# The Manne–Åberg sum rule for sudden ionisation

Sudden removal of an electron from spin orbital $i$ of a Hartree–Fock determinant $\Phi_0$ leaves the frozen hole state $a_i\Phi_0$. This state is a superposition of eigenstates $\Psi_k$ of the ion, with energies $E_k$ and amplitudes $S_k$, and each eigenstate with $S_k\neq0$ contributes to the photoelectron spectrum. This page derives the two relations

$$\sum_k |S_k|^2=1,\qquad \sum_k |S_k|^2\,(E_k-E_{\mathrm{HF}})=-\varepsilon_i ,$$

where $E_{\mathrm{HF}}$ is the energy of $\Phi_0$ and $\varepsilon_i$ is the orbital energy. It then expresses the shift of the main line from the Koopmans energy $-\varepsilon_i$ as a moment of the satellites, and evaluates all terms for a model of H⁻.

## Premises and conventions

We use atomic units, so energies are in hartree ($E_{\mathrm h}$). "Ion" means the system with $N-1$ electrons, whatever its charge. The operators $a_p^\dagger$ and $a_p$ create and annihilate an electron in member $p$ of a complete orthonormal set of spin orbitals. They obey $\{a_p,a_q^\dagger\}=\delta_{pq}$ and $\{a_p,a_q\}=0$.

**P1. Hamiltonian.** The electrons are nonrelativistic, and the nuclei are clamped at the same positions before and after ionisation. One operator then describes both electron numbers:

$$H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r . \tag{1}$$

Here $h$ contains the kinetic energy and the nuclear attraction, and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. In the repulsion integral $\langle pq|rs\rangle$, orbitals $p$ and $r$ belong to electron 1, and $q$ and $s$ to electron 2. The nuclear repulsion is a constant that cancels in every energy difference below, so it is omitted.

**P2. Initial state.** The initial state is a normalised determinant $\Phi_0$ of $N$ spin orbitals with finite kinetic energy. They are members of the orthonormal set and carry the labels $i,j$. They are canonical Hartree–Fock orbitals, so the Fock matrix

$$f_{pq}=h_{pq}+\sum_{j\ \mathrm{occ}}\langle pj\|qj\rangle \tag{2}$$

has the diagonal elements $f_{ii}=\varepsilon_i$. The Hartree–Fock equations may have been solved in the full one-electron space or in a finite basis. In both cases $E_{\mathrm{HF}}=\langle\Phi_0|H|\Phi_0\rangle$.

**P3. Ion states.** The $\Psi_k$ are orthonormal eigenstates of $H$ with $N-1$ electrons, $H\Psi_k=E_k\Psi_k$, and all of them are included. By the spectral theorem for the self-adjoint operator $H$, on the space of $N-1$ electrons

$$\sum_k|\Psi_k\rangle\langle\Psi_k|=1,\qquad \sum_kE_k\,|\Psi_k\rangle\langle\Psi_k|=H . \tag{3}$$

The symbol $\sum_k$ stands for a sum over the discrete states plus an integral over the continuum, whose states are normalised to a delta function in energy.

**P4. Sudden limit.** Ionisation is caused by a one-electron operator $D=\sum_{pq}d_{pq}a_p^\dagger a_q$, and rates follow from Fermi's golden rule. We make three assumptions about the transition.

- The final state of channel $k$ is $a_\chi^\dagger\Psi_k$, where $\chi$ is the orbital of the photoelectron. This orbital is empty in the initial state and in the ion: $a_\chi\Phi_0=0$ and $a_\chi\Psi_k=0$.
- One occupied orbital $i$ feeds the lines under study, so $d_{\chi j}=0$ for the other occupied orbitals $j$.
- The photon energy is so high that all channels count as open, and the product of $|d_{\chi i}|^2$ with the density $\rho$ of photoelectron states has the same value in all channels.

We measure line positions from the energy of the initial determinant and write $I_k=E_k-E_{\mathrm{HF}}$.

## Step 1. Intensities are squared overlaps

The transition amplitude into channel $k$ is $\langle\Psi_k|a_\chi D|\Phi_0\rangle$. The anticommutation rules give $[a_\chi,a_p^\dagger a_q]=\delta_{\chi p}\,a_q$, and therefore

$$a_\chi D=D\,a_\chi+\sum_q d_{\chi q}\,a_q .$$

Apply this to $\Phi_0$. The first term vanishes because $a_\chi\Phi_0=0$. In the second term, $a_q\Phi_0=0$ for every unoccupied $q$, and P4 removes the occupied orbitals other than $i$. What remains is

$$\langle\Psi_k|a_\chi D|\Phi_0\rangle=d_{\chi i}\,S_k,\qquad S_k=\langle\Psi_k|a_i|\Phi_0\rangle . \tag{4}$$

The golden-rule rate is proportional to $\rho\,|d_{\chi i}|^2|S_k|^2$. By P4 the factor $\rho\,|d_{\chi i}|^2$ is common to all channels, so the intensities are proportional to the weights

$$w_k=|S_k|^2 .$$

Define the frozen hole state $\Phi_i=a_i\Phi_0$. Up to a sign, it is the determinant of the remaining $N-1$ orbitals, each unchanged. The first relation in (3) gives its expansion

$$\Phi_i=\sum_k S_k\,\Psi_k . \tag{5}$$

## Step 2. The weights add up to one

Write out $|S_k|^2$ and use completeness:

$$\sum_k w_k=\sum_k\langle\Phi_i|\Psi_k\rangle\langle\Psi_k|\Phi_i\rangle=\langle\Phi_0|a_i^\dagger a_i|\Phi_0\rangle .$$

The operator $a_i^\dagger a_i$ counts the electrons in orbital $i$. That orbital is occupied in the determinant, so $a_i^\dagger a_i\Phi_0=\Phi_0$ and

$$\sum_k w_k=1 . \tag{6}$$

Thus $\Phi_i$ is normalised, and $w_k$ is the fraction of the intensity from orbital $i$ that goes into channel $k$.

## Step 3. The energy of the frozen hole state

Take any determinant built from the orthonormal set, with occupation numbers $n_p$ equal to 0 or 1. A product of creation and annihilation operators has zero expectation value unless it refills the orbitals that it empties. Hence

$$\langle a_p^\dagger a_q\rangle=\delta_{pq}\,n_p,\qquad \langle a_p^\dagger a_q^\dagger a_s a_r\rangle=(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr})\,n_pn_q .$$

The minus sign comes from exchanging two annihilation operators. Insert these values in (1) and use $\langle pq\|qp\rangle=-\langle pq\|pq\rangle$, which makes the two pairings contribute equally:

$$\langle H\rangle=\sum_p h_{pp}\,n_p+\frac12\sum_{pq}\langle pq\|pq\rangle\,n_pn_q . \tag{7}$$

For $\Phi_0$ this is $E_{\mathrm{HF}}$. The state $\Phi_i$ has the same orbitals, and so the same integrals, with $n_i$ changed from 1 to 0. Call its energy $E_i^{\mathrm{fr}}=\langle\Phi_i|H|\Phi_i\rangle$. The difference of the two energies consists of the terms of (7) that contain $n_i$:

$$E_{\mathrm{HF}}-E_i^{\mathrm{fr}}=h_{ii}+\frac12\sum_{j\ \mathrm{occ}}\langle ij\|ij\rangle+\frac12\sum_{j\ \mathrm{occ}}\langle ji\|ji\rangle .$$

The term $j=i$ appears in both sums, but it causes no double counting because $\langle ii\|ii\rangle=0$. Relabelling the two electrons shows that $\langle ji\|ji\rangle=\langle ij\|ij\rangle$. The right side is therefore the element $f_{ii}$ of (2), which is $\varepsilon_i$ by P2:

$$E_i^{\mathrm{fr}}=E_{\mathrm{HF}}-\varepsilon_i . \tag{8}$$

This is Koopmans' relation. It concerns an expectation value, and its derivation does not require $\Phi_i$ to be an eigenstate of $H$.

## Step 4. The first moment

The same expectation value can be evaluated with the ion eigenstates. It is finite by (8), and the second relation in (3) gives

$$E_i^{\mathrm{fr}}=\sum_kE_k\,\langle\Phi_i|\Psi_k\rangle\langle\Psi_k|\Phi_i\rangle=\sum_k w_kE_k . \tag{9}$$

Equate (8) and (9), and subtract $E_{\mathrm{HF}}$ from both sides. By (6), $E_{\mathrm{HF}}=\sum_kw_kE_{\mathrm{HF}}$, so the subtraction can be made inside the sum:

$$\boxed{\;\sum_k|S_k|^2\,(E_k-E_{\mathrm{HF}})=\sum_kw_kI_k=-\varepsilon_i\;} \tag{10}$$

Equations (6) and (10) are the Manne–Åberg sum rule. With Step 1, they say that the Koopmans energy is the intensity-weighted mean position of the whole spectrum from orbital $i$. The individual weights and positions depend on the eigenstates of the ion, while their mean is fixed by the initial determinant.

## Step 5. The main line and its satellites

Choose one discrete level of the ion as the main line, with energy $E_{\mathrm m}$, position $I_{\mathrm m}$ and weight $w_{\mathrm m}$. If the level is degenerate, $w_{\mathrm m}$ is the sum over its states. All other contributions are satellites. The discrete ones are called shake-up lines. The continuum, in which the ion loses a further electron, is called shake-off.

Define the shift of the main line from the Koopmans energy by

$$R_i=-\varepsilon_i-I_{\mathrm m}=E_i^{\mathrm{fr}}-E_{\mathrm m}, \tag{11}$$

where the second form follows from (8). Subtract $I_{\mathrm m}=\sum_kw_kI_{\mathrm m}$ from (10). The main-line term drops out because its distance from itself is zero, which leaves

$$\boxed{\;R_i=\sum_{k\neq\mathrm m}w_k\,(E_k-E_{\mathrm m})\;} \tag{12}$$

The shift $R_i$ is the first moment of the satellites about the main line. The weights in (12) are fractions of the total intensity, main line included. If the total satellite weight $W=1-w_{\mathrm m}$ is not zero, the centre of the satellites lies at a distance $R_i/W$ from the main line.

Suppose further that the main line is the lowest level with nonzero weight. Every term of (12) is then non-negative, so $R_i\ge0$. The shift vanishes when $W=0$, that is, when (5) reduces to a single level and $\Phi_i$ is an eigenstate. Any satellite weight makes the shift positive. If all satellites lie at least $\Delta>0$ above the main line, replacing each distance in (12) by $\Delta$ gives $R_i\ge W\Delta$, or

$$W\le R_i/\Delta . \tag{13}$$

## Step 6. What the shift contains

Let the main line be the ground state of the ion, and let $\tilde E$ be the lowest energy attainable with a single determinant of $N-1$ electrons. Adding and subtracting $\tilde E$ in (11) gives

$$R_i=(E_i^{\mathrm{fr}}-\tilde E)+(\tilde E-E_{\mathrm m}) . \tag{14}$$

The first bracket is non-negative because $\Phi_i$ is one of the determinants over which $\tilde E$ is minimised. If the lowest determinant is the relaxed form of $\Phi_i$, with its hole in the same orbital $i$, this bracket is the orbital relaxation energy. The second bracket is the magnitude of the ion's correlation energy, and it is non-negative by the variational principle. The satellite moment (12) equals the sum of the two. For $N=2$ the ion has one electron and its ground state is itself a determinant. The second bracket then vanishes, and $R_i$ equals the first.

The energy zero can be changed in the same way. Let $E_N$ be the lowest energy of $H$ with $N$ electrons, so that $C=E_{\mathrm{HF}}-E_N\ge0$ by the variational principle. Positions measured from $E_N$ are $E_k-E_N=I_k+C$. With the same weights, (6), (10) and (11) give

$$\sum_kw_k\,(E_k-E_N)=-\varepsilon_i+C,\qquad E_{\mathrm m}-E_N=-\varepsilon_i-R_i+C . \tag{15}$$

The mean equals $-\varepsilon_i$ on the scale whose zero is $E_{\mathrm{HF}}$. Equation (12) contains differences between ion energies and is independent of $C$.

## Range of validity

Equations (6), (10) and (12) rest on P1–P3: one Hamiltonian for both electron numbers, a Hartree–Fock determinant as initial state, and a complete set of ion eigenstates including the continuum. Reading the weights as relative intensities requires P4 in addition. The bound (13) requires the satellites to lie at least $\Delta$ above the main line. The signs of the brackets in (14) were obtained for a main line that is the ground state of the ion.

## Illustration: detachment from H⁻

### The initial determinant

Take two electrons and a nucleus of charge $Z$. As a model, we assume a basis of one normalised Slater function,

$$\varphi(r)=\frac{2\zeta^{3/2}e^{-\zeta r}}{\sqrt{4\pi}},$$

occupied with both spins. With one basis function the Fock matrix for each spin has a single element, so P2 is satisfied. All numbers below belong to this model.

The kinetic energy of $\varphi$ is $\zeta^2/2$ and $\langle1/r\rangle=\zeta$, so $h_{\varphi\varphi}=\zeta^2/2-Z\zeta$. By Gauss's law, one electron repels the other with the potential energy $[1-(1+\zeta r)e^{-2\zeta r}]/r$. Averaging over $\varphi^2$ gives the Coulomb integral

$$J=4\zeta^3\int_0^\infty r\,e^{-2\zeta r}\left[1-(1+\zeta r)e^{-2\zeta r}\right]dr=\zeta\left(1-\frac14-\frac18\right)=\frac58\zeta .$$

The exchange integral between opposite spins is zero, so (7) and (2) become

$$E_{\mathrm{HF}}=\zeta^2-2Z\zeta+\frac58\zeta,\qquad \varepsilon=\frac{\zeta^2}{2}-Z\zeta+\frac58\zeta .$$

Setting $dE_{\mathrm{HF}}/d\zeta=0$ gives $\zeta=Z-5/16$ and $E_{\mathrm{HF}}=-\zeta^2$.

We take $D$ to be the spin-independent dipole operator. A photoelectron of given spin then comes from the one occupied orbital of that spin. It leaves in a $p$ wave, which is orthogonal to all $s$ orbitals. The frozen hole state is the other electron in $\varphi$, and it overlaps with the $s$ states of the one-electron ion.

The bound energies of that ion are $E_n=-Z^2/(2n^2)$, and the main line is $n=1$. Since $E^{\mathrm{fr}}=h_{\varphi\varphi}$, equation (11) gives

$$R=\frac{\zeta^2}{2}-Z\zeta+\frac{Z^2}{2}=\frac12(Z-\zeta)^2 . \tag{16}$$

### The weights

The hydrogenic radial $s$ functions have the common form

$$u_\lambda(r)=\mathcal N\,e^{-\lambda r}\,{}_1F_1(1-\nu;2;2\lambda r),\qquad \nu=Z/\lambda ,$$

where ${}_1F_1$ is the confluent hypergeometric function. Bound states have $\lambda=Z/n$ and $\mathcal N^2=4Z^3/n^3$. Continuum states of energy $E=\kappa^2/2$ have $\lambda=\mathrm i\kappa$ and, with energy normalisation, $\mathcal N^2=4Z/(1-e^{-2\pi Z/\kappa})$.

The series of ${}_1F_1(\alpha;2;cr)$ has the terms $(\alpha)_l\,(cr)^l/[(l+1)!\,l!]$, where $(\alpha)_l$ is the rising factorial. Integrating term by term produces a binomial series:

$$\int_0^\infty r\,e^{-br}\,{}_1F_1(\alpha;2;cr)\,dr=\frac1{b^2}\sum_{l=0}^\infty\frac{(\alpha)_l}{l!}\left(\frac cb\right)^l=\frac1{b^2}\left(1-\frac cb\right)^{-\alpha}.$$

We need $\alpha=1-\nu$, $b=\zeta+\lambda$ and $c=2\lambda$, for which the result is $(\zeta-\lambda)^{\nu-1}/(\zeta+\lambda)^{\nu+1}$. For bound states the series terminates. For the continuum it converges at small $\kappa$, and the result extends to all $\kappa>0$ because both sides are analytic in $\kappa$.

The overlap contains one more power of $r$. Applying $-\partial/\partial\zeta$ to the integral supplies it, and with $\nu\lambda=Z$ we obtain

$$S=2\zeta^{3/2}\int_0^\infty r^2e^{-\zeta r}u_\lambda\,dr=4\zeta^{3/2}\,\mathcal N\,(\zeta-Z)\,\frac{(\zeta-\lambda)^{\nu-2}}{(\zeta+\lambda)^{\nu+2}} .$$

Putting $\lambda=Z/n$ and squaring gives the discrete weights

$$w_n=64\,\zeta^3Z^3(Z-\zeta)^2\,n^5\,\frac{(n\zeta-Z)^{2n-4}}{(n\zeta+Z)^{2n+4}} . \tag{17}$$

In the continuum, $(\zeta-\mathrm i\kappa)/(\zeta+\mathrm i\kappa)=e^{-2\mathrm i\theta}$ with $\theta=\arctan(\kappa/\zeta)$. Raising this to the power $\nu=-\mathrm iZ/\kappa$ gives the real factor $e^{-2Z\theta/\kappa}$. The shake-off weight per unit energy is therefore

$$\frac{dw}{dE}=\frac{64\,\zeta^3Z\,(Z-\zeta)^2}{(\zeta^2+\kappa^2)^4}\;\frac{e^{-4Z\theta/\kappa}}{1-e^{-2\pi Z/\kappa}} . \tag{18}$$

### Numbers

For H⁻ the nuclear charge is $Z$ = 1, and the "ion" is the neutral hydrogen atom. The exponent is $\zeta$ = 0.6875, and the energy of the determinant is -0.47266 $E_{\mathrm h}$. The Koopmans energy is $-\varepsilon$ = 0.02148 $E_{\mathrm h}$. Equation (16) gives $R$ = 0.04883 $E_{\mathrm h}$, or 1.33 eV.

The table is computed from (17) and (18) without use of the sum rule. The discrete series is summed term by term up to $n$ = 100, and its remainder is evaluated as an integral over $n$ that starts half a unit higher. The continuum is integrated numerically with $dE=\kappa\,d\kappa$. In rows that combine several states, the position is the weighted mean.

| State of H | Weight $w_k$ | Position $I_k$ ($E_{\mathrm h}$) | Moment $w_k(E_k-E_1)$ ($E_{\mathrm h}$) |
|---|---|---|---|
| $1s$, main line | 0.90061 | -0.02734 | 0 |
| $2s$, shake-up | 0.06420 | 0.34766 | 0.02408 |
| $3s$, shake-up | 0.00768 | 0.41710 | 0.00341 |
| $4s$, shake-up | 0.00252 | 0.44141 | 0.00118 |
| $ns$ with $n\ge5$, shake-up | 0.00329 | 0.46024 | 0.00161 |
| Continuum, shake-off | 0.02170 | 0.82763 | 0.01855 |
| Whole spectrum | 1.00000 | 0.02148 | 0.04883 |

The last row reproduces the three results. The weights add up to one, as in (6). The mean position is $-\varepsilon$, as in (10). The satellite moment is $R$, as in (12), and by (14) it is entirely orbital relaxation: the remaining electron stays in a $1s$ orbital, whose exponent changes from $\zeta$ to $Z$.

The main line has a negative position although $-\varepsilon$ is positive, because $R$ exceeds $-\varepsilon$. The model determinant thus lies above a ground-state hydrogen atom plus a free electron at rest. By (15), the detachment energy measured from $E_N$ is this position plus $C$, and that change of zero leaves the weights and the moments about the main line unchanged.

The satellites carry 9.94 % of the intensity. The nearest one, $2s$, lies $\Delta=3/8\ E_{\mathrm h}$ above the main line, so (13) sets an upper bound of 13.0 %, which this value satisfies. The centre of the satellites lies $R/W$ = 13.4 eV above the main line. Shake-off lies farther from the main line than every shake-up line, so its share of the moment exceeds its share of the satellite intensity: it supplies 21.8 % of the satellite intensity and 38.0 % of the relaxation energy.

The figure compares the satellite weight $W=1-w_1$ from (17) with its upper bound $R/\Delta$ from (13), and with the weight $w_2$ of the $2s$ line alone, as the nuclear charge of the two-electron model increases from that of H⁻, with $\zeta=Z-5/16$ throughout. By (16) the shift stays at $R$ = 0.04883 $E_{\mathrm h}$ while the gap $\Delta=3Z^2/8$ grows, so the bound falls as $1/Z^2$. The weight $W$ stays below the bound and falls with it: the same moment is carried by weaker satellites that lie farther from the main line.

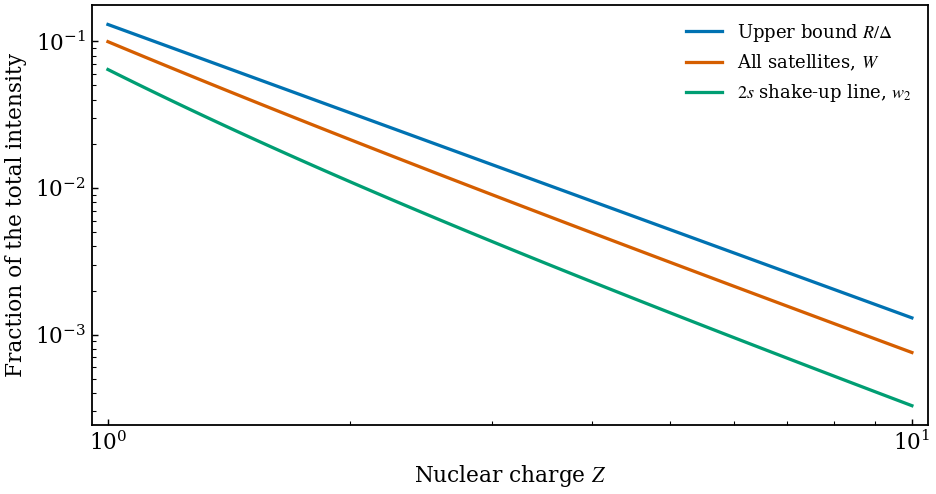

